# Excluded-volume percolation threshold of silver-coated flakes

An insulating adhesive filled with conducting flakes has a conducting path over arbitrarily long distances once the flakes join into an infinite cluster. For randomly placed, isotropically oriented thin discs of diameter $D$ and thickness $t$, this happens at the critical volume fraction

$$f_c=\frac{2Bt}{\pi D},$$

where $B$ is the mean number of contacts per flake at the threshold. We obtain this result by finding the volume within which a neighbour's centre must lie to touch a given flake, turning that volume into a contact number, and showing that the contact number decides whether the system percolates.

## 1. Premises and conventions

**P1. Shape.** Every flake is a right circular cylinder of diameter $D=2R$ and thickness $t$. Both are outer dimensions and include any coating. The volume of one flake is

$$v=\frac{\pi D^2t}{4}. \tag{1}$$

The *mid-plane disc* of a flake is the flat disc of radius $R$ that passes through its centre and is perpendicular to its axis.

**P2. Positions.** The flake centres form a homogeneous Poisson point process of number density $n$ in unbounded three-dimensional space. The number of centres in a region of volume $\Omega$ is a Poisson variable with mean $n\Omega$, and the numbers in disjoint regions are independent. The flakes of this model may therefore pass through one another.

**P3. Orientations.** The unit normal $\mathbf m$ of each flake is uniformly distributed over the sphere, independently of all positions and of the other normals. The normals $\mathbf m$ and $-\mathbf m$ describe the same flake, so we take the angle $\gamma$ between two flakes to lie between $0$ and $\pi/2$.

**P4. Contact.** The flakes conduct and the matrix does not. Two flakes are in electrical contact when their mid-plane discs share a point. This is the meaning of "thin" here: the thickness enters the volume of a flake but not the contact rule. Section 7 replaces this rule by contact between the full cylinders.

We use three definitions.

- **Threshold.** A cluster is a set of flakes linked by chains of contacts. Let $P_\infty(n)$ be the probability that a flake placed at the origin, with a random orientation, belongs to an infinite cluster. The critical density $n_c$ is the infimum of the densities at which $P_\infty>0$.
- **Volume fraction.** The quantity $f=nv$ is the summed volume of the flakes per unit volume of adhesive. Section 6 relates it to the fraction of space that the interpenetrating flakes cover.
- **Excluded volume.** Hold one flake fixed and keep the orientation of a second one fixed. The excluded volume $V_{\rm ex}$ is the volume of the set of positions of the second centre for which the two flakes are in contact. It is the whole volume of this set, with no factor of one half for sharing between the pair.

## 2. Excluded volume of two discs at a fixed angle

Put the centre of disc 1 at the origin and let the disc lie in the plane $z=0$. For $\gamma>0$ the planes of the two discs meet in a line, and we choose the $x$ axis parallel to that line. Each plane is then spanned by the common unit vector $\mathbf e_x$ and one unit vector perpendicular to it:

$$\mathbf u_1=(0,1,0),\qquad \mathbf u_2=(0,\cos\gamma,\sin\gamma).$$

The normals are $\mathbf m_1=(0,0,1)$ and $\mathbf m_2=(0,-\sin\gamma,\cos\gamma)$.

Let $\mathbf s$ be the centre of disc 2. The points of the two discs are

$$\mathbf p_1=a_1\mathbf e_x+b_1\mathbf u_1,\qquad \mathbf p_2=\mathbf s+a_2\mathbf e_x+b_2\mathbf u_2,$$

with $a_i^2+b_i^2\le R^2$ for $i=1,2$. By P4 the discs are in contact when $\mathbf p_1=\mathbf p_2$ for some allowed choice of these four coordinates. Solving that condition for the centre gives

$$\mathbf s=\xi\,\mathbf e_x+b_1\mathbf u_1-b_2\mathbf u_2,\qquad \xi=a_1-a_2. \tag{2}$$

The three vectors $\mathbf e_x$, $\mathbf u_1$ and $\mathbf u_2$ are linearly independent, so each position $\mathbf s$ corresponds to one triple $(\xi,b_1,b_2)$. We can use this triple as a set of oblique coordinates without counting any position twice. Geometrically, $|b_i|$ is the distance from the centre of disc $i$ to the line where the planes meet, and $\xi$ is the offset of the two centres along that line.

**Range of the coordinates.** The line must cut both discs, which requires $|b_1|\le R$ and $|b_2|\le R$. It then cuts disc $i$ in a chord of half-length

$$w(b_i)=\sqrt{R^2-b_i^2},$$

so $a_i$ runs from $-w(b_i)$ to $w(b_i)$. The difference $a_1-a_2$ takes every value in the interval

$$|\xi|\le w(b_1)+w(b_2). \tag{3}$$

Condition (3) says that the two chords overlap.

**Volume element.** In Cartesian components, equation (2) reads $\mathbf s=(\xi,\;b_1-b_2\cos\gamma,\;-b_2\sin\gamma)$. Its Jacobian determinant is

$$\det\begin{pmatrix}1&0&0\\0&1&-\cos\gamma\\0&0&-\sin\gamma\end{pmatrix}=-\sin\gamma,$$

and hence $d^3s=\sin\gamma\,d\xi\,db_1\,db_2$.

**Integration.** The integral over $\xi$ gives the length of the interval (3), which leaves

$$V_{\rm ex}(\gamma)=\sin\gamma\int_{-R}^{R}\!\int_{-R}^{R}2\,[w(b_1)+w(b_2)]\,db_1\,db_2 .$$

The two terms in the bracket contribute equally. In each of them, the integral of $w$ is the area of a half disc, $\pi R^2/2$, and the integral over the other variable is $2R$. Therefore

$$V_{\rm ex}(\gamma)=\sin\gamma\cdot2\cdot2\cdot\frac{\pi R^2}{2}\cdot2R=4\pi R^3\sin\gamma=\frac{\pi}{2}D^3\sin\gamma. \tag{4}$$

Two discs of zero volume thus have a finite excluded volume whenever they are tilted against each other. It is largest for perpendicular discs. For parallel discs contact requires the second centre to lie in the plane of the first, which is a set of zero volume, so equation (4) holds at $\gamma=0$ as well.

## 3. Average over orientations

Take $\mathbf m_1$ as the polar axis. By P3 the second normal is uniform over a hemisphere of solid angle $2\pi$. The band between $\gamma$ and $\gamma+d\gamma$ has solid angle $2\pi\sin\gamma\,d\gamma$, so the probability density of the angle is $\sin\gamma$ on the interval from $0$ to $\pi/2$. This density integrates to one, and

$$\langle\sin\gamma\rangle=\int_0^{\pi/2}\sin^2\gamma\,d\gamma=\frac{\pi}{4}.$$

Inserting this mean into equation (4) gives the mean excluded volume,

$$\langle V_{\rm ex}\rangle=\pi^2R^3=\frac{\pi^2D^3}{8}. \tag{5}$$

The average was taken over the second normal with the first held fixed, and the result does not depend on the direction of the first. Section 5 uses this property.

## 4. The contact number as the control parameter

Consider a flake at the origin. By Slivnyak's theorem for Poisson processes, the other flakes seen from a typical flake again form a Poisson process of density $n$.

Those whose angle to the central flake lies between $\gamma$ and $\gamma+d\gamma$ have density $n\sin\gamma\,d\gamma$. They touch the central flake when their centres fall in a region of volume $V_{\rm ex}(\gamma)$. Because orientations are assigned independently, the different angular classes are independent Poisson processes, and a sum of independent Poisson variables is a Poisson variable. The number of contacts of a flake is therefore Poisson distributed, with mean

$$N=n\int_0^{\pi/2}V_{\rm ex}(\gamma)\sin\gamma\,d\gamma=n\langle V_{\rm ex}\rangle=\frac{\pi^2}{8}\,nD^3. \tag{6}$$

In particular, a fraction $e^{-N}$ of the flakes has no contact at all.

**Scaling.** Divide every length by $D$. The discs now have unit diameter, their orientations are unchanged, and their centres form a Poisson process of density $nD^3$. A change of scale neither creates nor removes an intersection, so it leaves every cluster intact. The thickness does not appear in P4. It follows that $P_\infty$ depends on $n$, $D$ and $t$ through the single combination $nD^3$, or equivalently through $N$.

**Monotonicity.** A Poisson process of higher density can be built by adding an independent Poisson process to one of lower density. Added flakes remove no contacts, so an infinite cluster stays infinite. Hence $P_\infty$ is a non-decreasing function of $N$.

Together these two facts give a single critical value of the contact number, below which $P_\infty$ vanishes and above which it is positive. We call it $B$:

$$B=n_c\langle V_{\rm ex}\rangle . \tag{7}$$

Under P1 to P4, $B$ is a pure number that is the same for all diameters and thicknesses.

## 5. The critical contact number is at least one and is finite

Equation (7) describes a threshold at a nonzero, finite density provided that $B$ is neither zero nor infinite. We prove both statements.

### Lower bound from counting chains

A chain of length $k$ is a sequence of $k$ distinct further flakes in which the first touches the flake at the origin and each later one touches its predecessor. Let $C_k$ be the number of such chains. Write $\chi_{j-1,j}=1$ if flakes $j-1$ and $j$ are in contact and $\chi_{j-1,j}=0$ otherwise, with the index $0$ for the flake at the origin.

The Mecke formula for a Poisson process expresses the mean of a sum over distinct points as an integral with one factor of the density for each point. It gives

$$\langle C_k\rangle=n^k\int\prod_{j=1}^{k}\chi_{j-1,j}\;d^3r_j\,d\mu(\mathbf m_j),$$

where $\mathbf r_j$ is the centre of flake $j$ and $d\mu$ is the normalised uniform distribution of normals.

Integrate first over the position and orientation of flake $k$. It appears in one factor, and by Section 3 the integral is $\langle V_{\rm ex}\rangle$ whatever the position and orientation of flake $k-1$. The same step can then be applied to flake $k-1$, and so on back to the origin. The result is

$$\langle C_k\rangle=\left(n\langle V_{\rm ex}\rangle\right)^k=N^k. \tag{8}$$

With probability one, every flake has finitely many contacts. An infinite cluster must then contain chains of every length that start at the origin. By Markov's inequality, for every $k$,

$$P_\infty\le\operatorname{Prob}(C_k\ge1)\le N^k .$$

For $N<1$ the right-hand side tends to zero as $k$ grows, so $P_\infty=0$. This proves

$$B\ge1. \tag{9}$$

### Finiteness from a lattice construction

We first need a sufficient condition for contact. In the coordinates of Section 2, the point $\mathbf p=b_1\mathbf u_1$ lies in the planes of both discs. Equation (2) gives $\mathbf s\cdot\mathbf m_2=-b_1\sin\gamma$, so $|\mathbf p|\le|\mathbf s|/\sin\gamma$.

Suppose that $\sin\gamma\ge1/2$ and $|\mathbf s|\le R/3$. Then $|\mathbf p|\le2R/3$, and the triangle inequality gives $|\mathbf p-\mathbf s|\le R$. The point lies within a distance $R$ of both centres, so it belongs to both discs and they are in contact.

Now take one layer of cubes of edge $\ell=D/(6\sqrt6)$ and colour it like a chessboard. Two points in cubes that share a face are at most $\sqrt6\,\ell=R/3$ apart. Choose two perpendicular reference axes, one for each colour. Call a cube *occupied* if it contains the centre of a flake whose normal lies within an angle $\pi/6$ of the axis for that colour.

Two such flakes in adjacent cubes make an angle of at least $\pi/2-2(\pi/6)=\pi/6$. They satisfy both parts of the sufficient condition and are in contact.

The fraction of normals within $\pi/6$ of an axis is $1-\cos(\pi/6)$. By P2 and P3 the cubes are therefore occupied independently, each with probability

$$p_{\rm occ}=1-\exp\!\left[-n\ell^3\left(1-\cos\frac{\pi}{6}\right)\right].$$

This probability tends to one as $n$ grows. Site percolation on the square lattice has a threshold below one, by the Peierls argument. At a sufficiently large finite density, the flake at the origin thus has a positive probability of touching an infinite path of occupied cubes, and such a path carries an infinite cluster of flakes. Hence $B$ is finite.

These two arguments establish $1\le B<\infty$ without fixing the value of $B$. We keep it as a parameter of the model.

## 6. The critical volume fraction

Equations (5) and (7) give the critical number density,

$$n_c=\frac{B}{\langle V_{\rm ex}\rangle}=\frac{8B}{\pi^2D^3}. \tag{10}$$

Multiplying by the volume of one flake, equation (1), gives the result:

$$\boxed{\,f_c=n_cv=\frac{8B}{\pi^2D^3}\cdot\frac{\pi D^2t}{4}=\frac{2B}{\pi}\,\frac{t}{D}\,} \tag{11}$$

It holds under P1 to P4, that is, for identical, interpenetrating, independently placed and isotropically oriented flakes in an unbounded medium, with contact decided by their mid-plane discs.

Three consequences follow.

1. The threshold depends on the flake dimensions through the ratio $t/D$. The material in a flake scales as $D^2t$, while the volume in which it finds neighbours scales as $D^3$.
2. Halving the thickness at fixed diameter leaves $n_c$ unchanged and halves $f_c$. Doubling the diameter at fixed thickness divides $n_c$ by eight and also halves $f_c$.
3. By the bound (9), there is no infinite cluster at loadings below $2t/(\pi D)$, whatever the value of $B$.

**Covered fraction.** The loading $f$ counts a region where flakes overlap once for each flake. To find the fraction $\phi$ of space that is covered, note that a given point lies inside a flake of given orientation when the centre of that flake falls in a region of volume $v$. The number of flakes covering the point is then a Poisson variable with mean $nv=f$, and it is zero with probability $e^{-f}$. At the threshold,

$$\phi_c=1-e^{-f_c},\qquad 0\le f_c-\phi_c\le\frac{f_c^2}{2}. \tag{12}$$

The inequalities follow from $1-f\le e^{-f}\le1-f+f^2/2$ for $f\ge0$. The two measures of filler content agree to first order in $t/D$.

## 7. Contact between flakes of finite thickness

We now keep P1 to P3 and count two flakes as being in contact when the full cylinders share a point.

For two identical convex bodies with isotropic relative orientation, the kinematic formula of integral geometry (the Isihara–Hadwiger formula) gives the mean excluded volume as $2v+S\bar w$. Here $S$ is the surface area of one body. The mean width $\bar w$ is the distance between two parallel supporting planes, averaged over their direction.

The cylinder has two faces and a rim, so $S=\pi D^2/2+\pi Dt$. Along a direction at an angle $\theta$ to its axis, with $0\le\theta\le\pi/2$, the axis projects to a length $t\cos\theta$ and a face projects to a length $D\sin\theta$. The width is their sum, and its average is

$$\bar w=\int_0^{\pi/2}(t\cos\theta+D\sin\theta)\sin\theta\,d\theta=\frac t2+\frac{\pi D}{4}.$$

The mean excluded volume of two cylinders is therefore

$$\langle V_{\rm cyl}\rangle=\frac{\pi D^2t}{2}+\left(\frac{\pi D^2}{2}+\pi Dt\right)\left(\frac t2+\frac{\pi D}{4}\right)=\frac{\pi^2D^3}{8}+\frac{\pi(\pi+3)}{4}D^2t+\frac{\pi}{2}Dt^2 .$$

With $x=t/D$ this becomes

$$\langle V_{\rm cyl}\rangle=\frac{\pi^2D^3}{8}\,g(x),\qquad g(x)=1+\frac{2(\pi+3)}{\pi}\,x+\frac{4}{\pi}\,x^2. \tag{13}$$

At $x=0$ we recover equation (5) by an independent route.

The scaling argument of Section 4 now applies at fixed $x$, so the critical contact number is a function $B_{\rm cyl}(x)$ of the shape. The steps that led to equation (11) give

$$f_c^{\rm cyl}=\frac{2B_{\rm cyl}(x)}{\pi}\,\frac{x}{g(x)}. \tag{14}$$

This threshold can be bounded on both sides. The chain count of Section 5 uses the Poisson statistics and the isotropy, both of which still hold, so $B_{\rm cyl}\ge1$. Each cylinder also contains its own mid-plane disc. Every contact under P4 is thus a contact between cylinders, and the critical density of the cylinders cannot exceed that of the discs. Hence

$$\frac{2x}{\pi g(x)}\le f_c^{\rm cyl}\le\frac{2Bx}{\pi}. \tag{15}$$

The thin-disc result (11) is an upper bound on the threshold of interpenetrating cylinders. Under the additional assumption $B_{\rm cyl}=B$, the threshold of the cylinders is $f_c/g(x)$.

The thin-disc threshold $f_c$ rises in proportion to $x=t/D$, while the cylinder estimate $f_c/g(x)$ follows it for thin flakes and falls increasingly below it as the flakes thicken. Both are drawn on logarithmic axes for an assumed $B$ = 2, together with the lower bound of equation (15), which does not depend on $B$. The threshold of interpenetrating cylinders lies between the top and bottom curves, and the vertical line marks the flakes of Section 8, with $x$ = 0.0500.

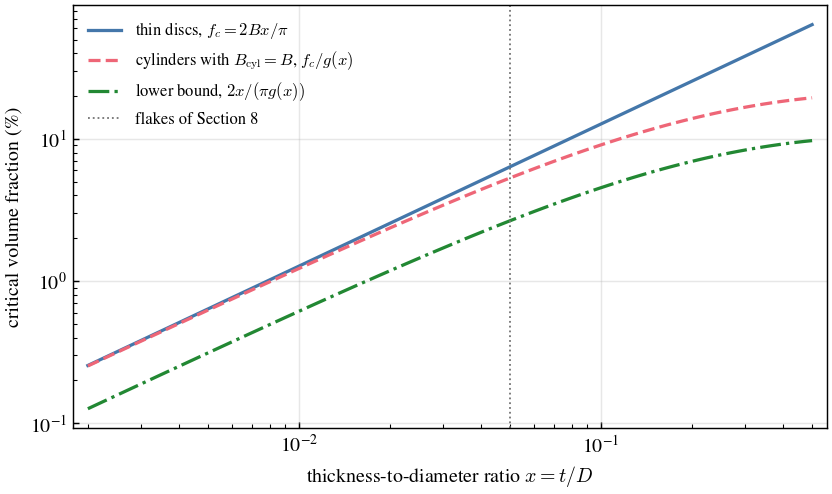

## 8. Numerical illustration: silver-coated copper flakes

Take silver-coated copper flakes of diameter $D$ = 20 µm and thickness $t$ = 1 µm, so that $x$ = 0.0500, dispersed in an insulating resin according to P1 to P4. We assume a critical contact number $B$ = 2 and a uniform silver coating of assumed thickness $h$ = 50 nm, contained within the outer dimensions. The results that depend on these two parameters are those of the model.

| Quantity | Equation | Value |
|---|---|---|
| Flake volume $v$ | (1) | 314 µm³ |
| Mean excluded volume $\langle V_{\rm ex}\rangle$ | (5) | 9870 µm³ |
| Critical number density $n_c$ | (10) | 2.03 × 10⁵ mm⁻³ |
| Critical volume fraction $f_c$ | (11) | 6.37 % |
| Covered fraction $\phi_c$ | (12) | 6.17 % |
| Lower bound on $f_c$, from $B\ge1$ | (9), (11) | 3.18 % |

The mean excluded volume is 31.4 times the volume of a flake, and $f_c$ is $B$ divided by this ratio. At the threshold, a fraction $e^{-B}$ = 13.5 % of the flakes has no contact.

Counting contacts between the full cylinders multiplies the mean excluded volume by $g$ = 1.20. By equation (15), the threshold then lies between 2.66 % and 6.37 %, where the lower limit is independent of the assumed $B$. The additional assumption $B_{\rm cyl}=B$ places it at 5.31 %.

The copper core of each flake is a cylinder of diameter $D-2h$ and thickness $t-2h$. Dividing its volume by $v$ and subtracting from one gives the silver share of the flake volume,

$$q=1-\left(1-\frac{2h}{D}\right)^2\left(1-\frac{2h}{t}\right),$$

which is 10.9 %. The thin-disc model therefore percolates at a flake loading of **6.37 % by volume**, made up of silver at $qf_c$ = 0.694 % and copper at $(1-q)f_c$ = 5.67 % of the volume of the adhesive.